Incremental-charge centroid theorem for semiconductor capacitance

STATEMENT

Let a semiconductor fill x ≥ 0 behind an insulator that ends at x = 0. Let its permittivity ε be constant, and let it end in a grounded, field-free bulk. A small quasi-static change of gate voltage changes the semiconductor charge density by δρ(x). The semiconductor capacitance per area then obeys

1/C_s = x̄/ε,  x̄ = ∫ x δρ dx / ∫ δρ dx,

with both integrals over the whole semiconductor.

The density δρ is the total incremental charge: electrons, holes and ionised dopants, wherever they respond. Level spacing, wave-function shape and Fermi occupation act on C_s through δρ alone. No separate quantum or density-of-states capacitance is to be added in series to ε/x̄.

CONVENTIONS AND PREMISES

The elementary charge is q > 0, and φ is the electrostatic potential. An electron has potential energy −qφ. The potential is measured from its flat-band profile, so that φ = 0 in the bulk. The surface potential is ψ_s = φ(0), the semiconductor charge per area is Q_s = ∫ ρ dx, and C_s = −dQ_s/dψ_s. Electron accumulation has ψ_s > 0 and Q_s < 0.

The premises are:

1. All quantities depend on x alone.
2. The increments satisfy δφ → 0 and x dδφ/dx → 0 deep in the bulk.
3. The integrals of δρ and x δρ converge, and the first is not zero.
4. The incremental gate charge lies on the gate plane, and the charge in the insulator stays fixed.

If δρ has one sign everywhere, x̄ is the mean depth of the incremental charge. If δρ changes sign, x̄ is still the stated ratio of moments.

With insulator capacitance C_ox, the gate capacitance C follows from

1/C = 1/C_ox + x̄/ε.

The equivalent oxide thickness t_EOT is defined by C_ox = ε_ref ε₀/t_EOT. The capacitance-equivalent thickness t_CET is defined by C = ε_ref ε₀/t_CET. With ε = ε_r ε₀ this gives

t_CET = t_EOT + (ε_ref/ε_r) x̄.

A TWO-SITE MODEL WITH A CLOSED SOLUTION

The model keeps two planes, at x = a and x = b > a. Plane b is the edge of the grounded bulk. An ideal reservoir holds it at φ = 0 and supplies whatever charge the field requires there. Plane a has potential u.

An electron can occupy either plane, with tunnelling energy t between them. Energies are measured from the common Fermi level, and E₀ is the site energy at zero potential. In the basis (plane a, plane b) the Hamiltonian for motion along x is

H = [[E₀ − v, −t], [−t, E₀]],  v = qu.

Motion parallel to the planes is free. Each level therefore carries the two-dimensional density of states D = m_d/(πħ²), which includes spin. Valley degeneracy is absorbed in the mass m_d. The reservoir exchanges electrons with the levels without shifting or broadening them. A fixed positive background makes plane a neutral at u = 0.

Define

s = √(v²/4 + t²),
E∓ = E₀ − v/2 ∓ s,
w∓ = 1/2 ± v/(4s),
f∓ = 1/[1 + exp(E∓/kT)],
L∓ = ln[1 + exp(−E∓/kT)].

Upper signs belong to the lower level E₋, and w∓ is the weight of each level on plane a. The electron number per area on plane a is

N₁(v) = D kT (w₋L₋ + w₊L₊).

Its response to u defines a capacitance C₁ = q² dN₁/dv:

C₁ = q²D [ w₋²f₋ + w₊²f₊ + (t²/(4s³)) kT (L₋ − L₊) ].

The first two terms describe the change of occupation at fixed level shape. The third describes the change of level shape, that is, the transfer of probability between the planes. With C_b = ε/(b − a), the solution is

1/C_s = a/ε + 1/(C₁ + C_b),
x̄ = a + ε/(C₁ + C_b).

The two lines agree with the theorem. Occupation and level shape enter C₁, C₁ sets how the incremental charge is divided between the planes, and the division sets x̄.

NUMBERS FOR A SILICON-LIKE ACCUMULATION LAYER

The stack has t_EOT = 0.7 nm at 300 K. The reference permittivity in the definition of t_EOT is assumed to be ε_ref = 3.9. The semiconductor has the relative permittivity of silicon, ε_r = 11.7 (300 K; compiled value, Ioffe Institute).

The remaining parameters are assumed: a = 1 nm, b = 3 nm, m_d = 0.4 electron masses, t = 0.1 eV and E₀ = 0.2 eV. The capacitances below are therefore results of the model, not measured properties of silicon.

The accumulation point is set by u = 0.25 V. The levels then lie at E₋ = −0.0851 eV and E₊ = 0.235 eV, so the lower one is below the Fermi level. The net electron number per area is 1.28 × 10¹³ cm⁻² on plane a and 8.08 × 10¹² cm⁻² on plane b. The surface potential is 0.572 V, and the gate voltage measured from flat band is 1.25 V.

Quantity | flat band, u = 0 | accumulation
C₁ (µF/cm²) | 0.173 | 21.9
Share of incremental charge on plane a (%) | 3.23 | 80.8
x̄ (nm) | 2.94 | 1.38
C_s (µF/cm²) | 3.53 | 7.49
C (µF/cm²) | 2.06 | 2.97
t_CET (nm) | 1.68 | 1.16

The planes stay in place while x̄ moves towards the insulator. The motion comes from the growth of C₁, which shifts incremental charge from plane b to plane a.

COMPARISON WITH THE GENERAL STATEMENT

At the accumulation point the theorem gives C_s = 7.49 µF/cm². Three altered procedures give other values.

(i) Replace the incremental charge by the total charge. Its centroid is x_tot = ∫ x ρ dx/∫ ρ dx = 1.78 nm, and ε/x_tot = 5.83 µF/cm². This is smaller than C_s, because the total charge retains the deeper distribution of the charge added near flat band.

(ii) Freeze the level shapes during the increment. Dropping the third term of C₁ gives 7.38 µF/cm². The removed term is 1.40 µF/cm² out of C₁ = 21.9 µF/cm².

(iii) Add 1/C₁ in series to x̄/ε. This gives 5.58 µF/cm². The response C₁ has then been counted twice, since x̄ already depends on it.

The first alteration can be corrected in general. Since Q_s x_tot = ∫ x ρ dx, differentiation with respect to Q_s gives

x̄ = x_tot + Q_s dx_tot/dQ_s.

The two centroids coincide where x_tot does not change with charge.

Both centroids start near plane b and move towards plane a as u rises, but x̄ moves ahead and x_tot lags behind it. They are plotted against the potential u of plane a for the two-site model, with T = 300 K, ε_r = 11.7, a = 1 nm, b = 3 nm, m_d = 0.4 electron masses, t = 0.1 eV and E₀ = 0.2 eV held fixed.

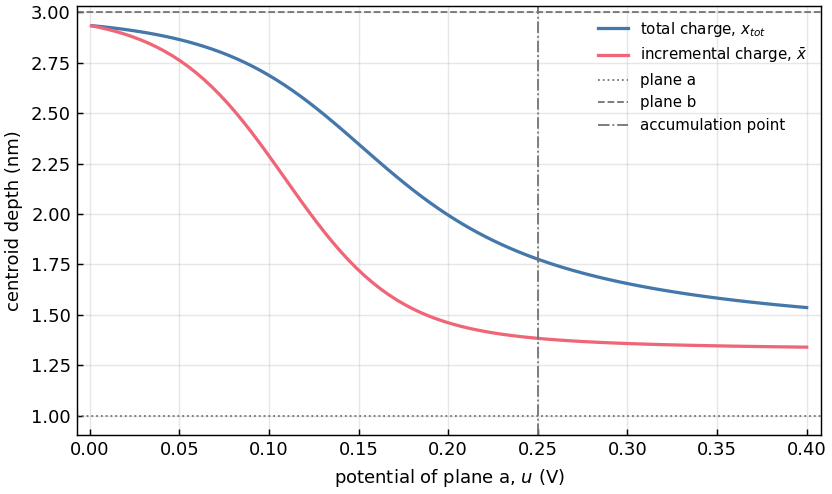

PROOF OF THE THEOREM

Poisson's equation for the increments is

ε d²δφ/dx² = −δρ.

Multiply by x and integrate over the semiconductor. Integration by parts gives

∫ x (d²δφ/dx²) dx = [x dδφ/dx] − ∫ (dδφ/dx) dx.

The bracket vanishes at x = 0 because of the factor x, and in the bulk by premise 2. The last integral is −δφ(0), since δφ vanishes in the bulk. The right side is therefore δφ(0) = δψ_s, and

δψ_s = −(1/ε) ∫ x δρ dx.

The charge increment is δQ_s = ∫ δρ dx. Hence

1/C_s = −δψ_s/δQ_s = ∫ x δρ dx / (ε ∫ δρ dx) = x̄/ε.

The proof uses no equation that determines δρ from δφ. It therefore holds for any statistics and any level structure that produce this δρ.

It remains to show that the applied voltage contains no further term. The voltage is the difference of the Fermi levels of the two contacts, divided by the electron charge −q. In a homogeneous, neutral bulk at fixed temperature and doping, neutrality fixes the distance between the Fermi level and the local electron energy. The same holds inside the gate metal. A change of voltage is thus equal to the change of electrostatic potential between gate and bulk. This change is the sum of δψ_s and the insulator drop −δQ_s/C_ox:

δV_G = δψ_s − δQ_s/C_ox.

The incremental gate charge is −δQ_s. Division by it gives 1/C = 1/C_ox + 1/C_s.

PROOF OF THE MODEL SOLUTION

Levels. The trace of H is 2E₀ − v, and its determinant is E₀(E₀ − v) − t². The roots of the characteristic equation are E∓ = E₀ − v/2 ∓ s. The potential energy of plane a enters H as −v, so the weight of a level on plane a is w = −dE/dv by the Hellmann–Feynman theorem. With ds/dv = v/(4s) this gives w∓ = 1/2 ± v/(4s).

Occupation. Let z be the kinetic energy of parallel motion. Each level contributes

D w ∫₀^∞ dz / {1 + exp[(E + z)/kT]} = D kT w ln[1 + exp(−E/kT)].

The sum over both levels is N₁.

Response. From dE/dv = −w follows kT dL/dv = w f. The weights change at the rate

dw∓/dv = ±(1/4)(s² − v²/4)/s³ = ±t²/(4s³).

The product rule applied to N₁ gives the stated C₁. Every term is positive, because E₋ < E₊ implies L₋ > L₊. Hence C₁ > 0.

Electrostatics. Let σ₁ and σ₂ be the net charges per area on planes a and b:

σ₁ = −q[N₁(v) − N₁(0)],  Q_s = σ₁ + σ₂.

The field vanishes for x > b. Gauss's law then gives dφ/dx = σ₂/ε between the planes and dφ/dx = Q_s/ε for 0 < x < a. With φ(b) = 0,

u = −σ₂/C_b,
ψ_s = u − aQ_s/ε = −(aσ₁ + bσ₂)/ε.

All charges and potentials are now closed functions of the parameter u. Their increments are

δσ₁ = −C₁ δu,  δσ₂ = −C_b δu,
δψ_s = [1 + a(C₁ + C_b)/ε] δu.

Dividing δψ_s by −δQ_s = (C₁ + C_b) δu gives 1/C_s = a/ε + 1/(C₁ + C_b).

The theorem requires the centroid of the same increments:

x̄ = (aC₁ + bC_b)/(C₁ + C_b) = a + (b − a)C_b/(C₁ + C_b).

Since (b − a)C_b = ε, this equals a + ε/(C₁ + C_b). Multiplication of 1/C_s by ε gives the same expression. Because C₁ and C_b are positive, a < x̄ < b.

CONSEQUENCES

Where a series quantum capacitance comes from. Keep C₁ fixed and move the grounded plane away, b → ∞. Then C_b → 0, and the share of incremental charge on plane b tends to zero. Its contribution to the centroid, measured from a, does not:

(b − a) δσ₂/δQ_s = ε/(C₁ + C_b) → ε/C₁.

The limit is 1/C_s = a/ε + 1/C₁. A calculation that omits the remote charge finds the centroid a and has to add 1/C₁. A calculation that keeps the remote charge finds the centroid a + ε/C₁ and has to add nothing. Both give the same C_s.

Classical statistics near flat band. Consider a homogeneous n-type semiconductor with non-degenerate electrons of density n, fixed ionised donors and no holes. For small potentials δρ = −(q²n/kT) δφ. Poisson's equation becomes

d²δφ/dx² = δφ/λ²,  λ = √(εkT/(q²n)).

The solution that vanishes in the bulk is proportional to exp(−x/λ), and so is δρ. Its centroid is x̄ = λ, hence C_s = ε/λ. Here the statistics set the centroid without any quantised level.

Charge at the interface. Let interface states at x = 0 respond with δσ_it = −C_it δψ_s. They add to the total incremental charge and nothing to its first moment. The centroid of all charge at x ≥ 0 becomes

x̄′ = x̄ C_s/(C_s + C_it) = ε/(C_s + C_it).

The theorem thus yields the parallel combination C_s + C_it.

Permittivity that depends on depth. Let ε = ε(x), with the other premises unchanged. The incremental displacement is δD_x(x) = −∫ₓ^∞ δρ dx′, and δψ_s = ∫₀^∞ (δD_x/ε) dx. Exchanging the order of integration gives

1/C_s = ∫₀^∞ δρ(x) r(x) dx / ∫₀^∞ δρ dx,  r(x) = ∫₀ˣ dx′/ε(x′).

The depth x divided by ε is replaced by r(x), the inverse capacitance per area of the layer between the interface and x. For constant ε, r = x/ε, and the centroid theorem returns.